## Appendix: Tunnel magnetoresistance of an etched pillar with a conducting sidewall residue

**Premises and conventions.** A magnetic tunnel junction is etched into a circular pillar of diameter $D$. Its barrier has thickness $t$. The electrodes above and below the barrier are equipotentials, and their series resistance is set to zero. Every resistance is the ratio of voltage to current at one common reading voltage.

The subscripts P and AP denote parallel and antiparallel magnetizations. The resistance-area product $RA$ refers to the parallel state of the clean junction. The magnetoresistance is referred to the parallel resistance, and $\tau$ abbreviates it:

$$\tau_0\equiv \mathrm{TMR}_0=\frac{R_{AP}-R_P}{R_P}>0,\qquad \tau\equiv\mathrm{TMR}=\frac{R'_{AP}-R'_P}{R'_P}.$$

Primes mark the pillar with residue. The residue is a band around the barrier edge. It has the height $t$ of the barrier, and its upper and lower faces touch the electrodes. It is ohmic, its resistance does not depend on the magnetic state, and no current passes sideways between barrier and residue.

### Problem 1. The clean pillar

The tunnel current density is uniform over the barrier. Find the conductances of the two magnetic states.

**Solution.** In the parallel state a ring of radius $u$ and width $du$ has the area $2\pi u\,du$ and contributes the conductance $2\pi u\,du/RA$. The rings share the same voltage, so their conductances add:

$$G_P=\int_0^{D/2}\frac{2\pi u}{RA}\,du=\frac{\pi D^2}{4\,RA}.$$

The definition of $\tau_0$ gives $R_{AP}=(1+\tau_0)R_P$, hence

$$G_{AP}=\frac{G_P}{1+\tau_0}.$$

Both conductances are proportional to the area of the pillar.

### Problem 2. A continuous residue

The residue has the uniform resistivity $\rho$ and lies outside the diameter $D$.

(a) Find its resistance for a uniform thickness $\delta$, and the form this takes for $\delta\ll D$.

(b) Shadowing during the etch makes the thickness depend on the azimuth $\varphi$ as $\delta(1+a\cos\varphi)$, with $0\le a\le 1$. Find the cross-section that carries the current.

**Solution.** (a) The cross-section of the band is the same at every height, and no current leaves through its side faces. A uniform axial field therefore satisfies Ohm's law, current conservation and the boundary conditions. The current crosses the annulus

$$S=\int_{D/2}^{D/2+\delta}2\pi u\,du=\pi\delta(D+\delta).$$

The resistance is

$$R_s=\frac{\rho t}{\pi\delta(D+\delta)}\;\longrightarrow\;\frac{\rho t}{\pi D\delta}\qquad(\delta\ll D).$$

The thin-film form replaces $D+\delta$ by $D$. It overestimates $R_s$ by the factor $1+\delta/D$.

(b) The cross-section still does not change with height, so the axial field remains the solution. A sector $d\varphi$ between the radii $D/2$ and $D/2+\delta(\varphi)$ has the area $\tfrac12[D\delta(\varphi)+\delta(\varphi)^2]\,d\varphi$. Integration over the full circle gives

$$S=\pi D\delta+\pi\delta^2\left(1+\frac{a^2}{2}\right).$$

The term linear in $\delta$ does not contain $a$. To leading order in $\delta/D$, an azimuthally uneven film thus conducts like a uniform film of the same mean thickness.

### Problem 3. A discontinuous residue

The residue now consists of separate tracks that run from one electrode to the other. Together they cover a fraction $f$ of the perimeter, and the rest of the perimeter carries no current. Each track has the thickness $\delta\ll D$. Along its height, metal of resistivity $\rho_m$ occupies the total length $(1-g)t$. Gaps filled with a medium of resistivity $\rho_g>\rho_m$ occupy the total length $gt$, with $0<g<1$. Metal and gaps are layers that extend across the full cross-section of the track. Find the effective resistivity $\rho$ that a continuous film of the same thickness $\delta$ would need in order to have the same resistance.

**Solution.** The layers of one track lie in series. A track of width $w$ has the resistance

$$R_w=\frac{1}{w\delta}\left[\rho_m(1-g)t+\rho_g\,gt\right]=\frac{\rho_{tr}\,t}{w\delta},\qquad \rho_{tr}=(1-g)\rho_m+g\rho_g.$$

The total gap length enters, and the number of gaps into which it is divided does not. The tracks lie in parallel, and their widths sum to $f\pi D$. Therefore

$$R_s=\frac{\rho_{tr}\,t}{f\pi D\delta}.$$

Comparison with the thin-film result $R_s=\rho t/(\pi D\delta)$ gives

$$\rho=\frac{\rho_{tr}}{f}=\frac{(1-g)\rho_m+g\rho_g}{f}.$$

Since $\rho_g>\rho_m$ and $f\le1$, the effective resistivity exceeds $\rho_m$. The gaps raise it through the series sum, and the missing coverage raises it through the factor $1/f$.

### Problem 4. The shunted magnetoresistance

Combine the barrier with a thin residue of effective resistivity $\rho$. Find $\tau$ and its limiting forms for a weak and for a strong shunt.

**Solution.** Barrier and residue connect the same two equipotentials, so their conductances add in each magnetic state. Let $q$ be the ratio of the residue conductance to the parallel-state conductance of the barrier:

$$q=\frac{R_P}{R_s}=\frac{4\,RA}{\pi D^2}\cdot\frac{\pi D\delta}{\rho t}=\frac{4\,RA\,\delta}{\rho\,t\,D}.$$

The two states of the shunted pillar have the conductances

$$G'_P=G_P(1+q),\qquad G'_{AP}=G_P\left(\frac{1}{1+\tau_0}+q\right).$$

Because $\tau=R'_{AP}/R'_P-1=G'_P/G'_{AP}-1$,

$$\tau=\frac{1+q}{\dfrac{1}{1+\tau_0}+q}-1=\frac{1-\dfrac{1}{1+\tau_0}}{\dfrac{1}{1+\tau_0}+q}.$$

Multiplying numerator and denominator by $1+\tau_0$ yields

$$\boxed{\;\mathrm{TMR}=\frac{\mathrm{TMR}_0}{1+(1+\mathrm{TMR}_0)\,q},\qquad q=\frac{4\,RA\,\delta}{\rho\,t\,D}\;}$$

The product $(1+\tau_0)q$ equals $R_{AP}/R_s$. The relative loss is therefore governed by the shunt ratio of the antiparallel state, which has the higher barrier resistance.

For a weak shunt, expansion to first order in $q$ gives

$$\tau\simeq\tau_0\left[1-(1+\tau_0)q\right].$$

For a strong shunt, $(1+\tau_0)q\gg1$, the unit in the denominator drops out:

$$\tau\simeq\frac{\tau_0}{(1+\tau_0)\,q}.$$

In this limit the magnetoresistance is proportional to $\rho$ and inversely proportional to $\delta$.

If the full annulus of Problem 2(a) is kept for a film of uniform thickness and resistivity $\rho$, the same steps lead to the same expression for $\tau$, with $q$ replaced by $q(1+\delta/D)$.

### Problem 5. Loss of magnetoresistance and loss of resistance-area product

The apparent resistance-area product is $RA'=R'_P\,\pi D^2/4$. Express $\tau$ through $r=RA'/RA$, and compare the relative losses of the two quantities.

**Solution.** From $G'_P=G_P(1+q)$ follows $r=1/(1+q)$, or $q=1/r-1$. Insertion into the result of Problem 4 gives

$$\tau=\frac{\tau_0\,r}{r+(1+\tau_0)(1-r)}=\frac{\tau_0\,r}{1+\tau_0-\tau_0 r}.$$

This curve contains neither $\rho$, $\delta$ nor $t$. Pillars that share $\tau_0$ and $RA$ but carry different residues lie on one curve in the plane of $RA'$ and $\tau$.

The relative losses are

$$\ell_\tau=1-\frac{\tau}{\tau_0}=\frac{(1+\tau_0)q}{1+(1+\tau_0)q},\qquad \ell_{RA}=1-r=\frac{q}{1+q}.$$

Their ratio is

$$\frac{\ell_\tau}{\ell_{RA}}=\frac{(1+\tau_0)(1+q)}{1+(1+\tau_0)q}.$$

It tends to $1+\tau_0$ for $q\to0$ and to 1 for $q\to\infty$. For every finite $q>0$ it exceeds 1, because the numerator exceeds the denominator by $\tau_0$. The magnetoresistance thus loses a larger fraction of its clean value than the resistance-area product does.

### Problem 6. Separating barrier and residue by a diameter series

Pillars of different diameter share $\tau_0$, $RA$, $t$, $\rho$ and $\delta$. Find how $\tau$ depends on $D$. Then obtain $\tau_0$ and the strength of the residue from the values $\tau_1$ and $\tau_2$ at two diameters $D_1\neq D_2$.

**Solution.** The residue conductance grows with the perimeter and the barrier conductance with the area, so $q\propto1/D$. Define the length

$$D^*=(1+\tau_0)\,qD=\frac{4(1+\tau_0)\,RA\,\delta}{\rho t}.$$

The result of Problem 4 becomes

$$\tau=\frac{\tau_0}{1+D^*/D},\qquad\text{or}\qquad \frac{D}{\tau}=\frac{D+D^*}{\tau_0}.$$

At $D=D^*$ the residue halves the magnetoresistance. The quantity $D/\tau$ is linear in $D$ with slope $1/\tau_0$, so two diameters give

$$\tau_0=\frac{D_2-D_1}{D_2/\tau_2-D_1/\tau_1}.$$

For the residue, subtract the reciprocals:

$$\frac1{\tau_1}-\frac1{\tau_2}=\frac{D^*}{\tau_0}\,\frac{D_2-D_1}{D_1D_2}.$$

Multiplication by $D_1D_2$ and division by $D_2/\tau_2-D_1/\tau_1=(D_2-D_1)/\tau_0$ yield

$$D^*=\frac{D_1D_2\,(1/\tau_1-1/\tau_2)}{D_2/\tau_2-D_1/\tau_1}.$$

The diameter series fixes the combination $RA\,\delta/(\rho t)$. It does not separate $\delta$ from $\rho$.

### Problem 7. A 40 nm pillar with a discontinuous ruthenium residue

A model pillar of diameter 40 nm carries a discontinuous residue that represents redeposited ruthenium. The following parameters are assumed, and the results belong to this model:

- clean junction: $RA=$ 5 Ω µm², $\mathrm{TMR}_0=$ 150 %, $t=$ 1 nm;
- tracks: $\delta=$ 0.5 nm, coverage $f=$ 0.4, gap fraction $g=$ 0.5;
- resistivities: $\rho_m=$ 10⁻⁴ Ω cm for the metal and $\rho_g=$ 0.2 Ω cm for the gaps.

(a) Find the effective resistivity, $q$ and the remaining TMR.

(b) Compare with a continuous film of the same thickness and of resistivity $\rho_m$.

(c) To what coverage must a clean-up step reduce the tracks, at unchanged $\delta$ and $g$, so that the pillar retains 90 % of its clean TMR?

**Solution.** (a) Problem 3 gives the track resistivity $\rho_{tr}=$ 0.100 Ω cm, of which the gaps supply 99.95 %. Division by the coverage gives

$$\rho=\frac{(1-g)\rho_m+g\rho_g}{f},$$

which is 0.250 Ω cm, or 2500 times the assumed resistivity of the metal.

The shunt ratio $q=4\,RA\,\delta/(\rho tD)$ is 0.100. The boxed formula then gives

$$\mathrm{TMR}=\frac{\mathrm{TMR}_0}{1+(1+\mathrm{TMR}_0)q},$$

which is 120.0 %. The relative loss of TMR is 20.0 %, while the apparent resistance-area product falls by 9.09 %. The ratio of the two losses is 2.20, in accordance with Problem 5.

The length of Problem 6 is $D^*=$ 10.0 nm. It is smaller than the pillar diameter, so more than half of the clean TMR survives.

The thin-film form can be checked with a uniform film that has the same $\delta$ and $\rho$. Keeping its full annulus multiplies $q$ by $1+\delta/D$ and gives a TMR of 119.7 %.

(b) For the continuous film $f=1$ and $g=0$, so $\rho=\rho_m$ and $q=$ 250. The table lists the resistances of the three cases, computed from the parallel connection of barrier and residue.

| Quantity | Clean | Discontinuous residue | Continuous film |
|---|---|---|---|
| $R_s$ (Ω) | no shunt | 3.981 × 10⁴ | 15.92 |
| Parallel resistance (Ω) | 3979 | 3617 | 15.85 |
| Antiparallel resistance (Ω) | 9947 | 7959 | 15.89 |
| TMR (%) | 150 | 120.0 | 0.240 |

In the continuous case the residue carries most of the current in both magnetic states, and the two resistances nearly coincide. The gaps and the incomplete coverage preserve the signal of the discontinuous case.

The TMR climbs from almost zero to nearly its clean value as the effective resistivity of the residue rises, and at each resistivity the wider pillar retains more of it. The curves show the boxed formula for three pillar diameters, with $RA=$ 5 Ω µm², $\mathrm{TMR}_0=$ 150 %, $t=$ 1 nm and $\delta=$ 0.5 nm held fixed. The continuous metal film lies at the left edge, and the discontinuous residue at 0.250 Ω cm lies on the upper part of the curve for $D=$ 40 nm.

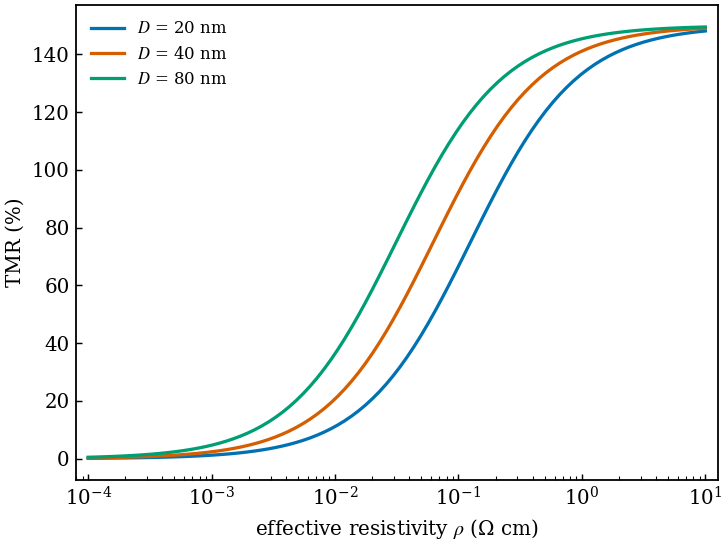

(c) Let $\eta=\tau/\tau_0$ be the fraction to be retained. Solving the boxed formula for $q$ gives

$$q=\frac{1-\eta}{\eta\,(1+\tau_0)}.$$

With $\rho=\rho_{tr}/f$ the shunt ratio is $q=4\,RA\,\delta f/(\rho_{tr}tD)$. The largest admissible coverage is therefore

$$f_{\max}=\frac{\rho_{tr}\,t\,D\,(1-\eta)}{4\,RA\,\delta\,(1+\tau_0)\,\eta}.$$

For the model pillar $f_{\max}=$ 0.178. The clean-up step must interrupt or remove tracks until the bridging part of the perimeter has fallen from 0.4 to this value, which means that 55.5 % of the original bridging width has to go.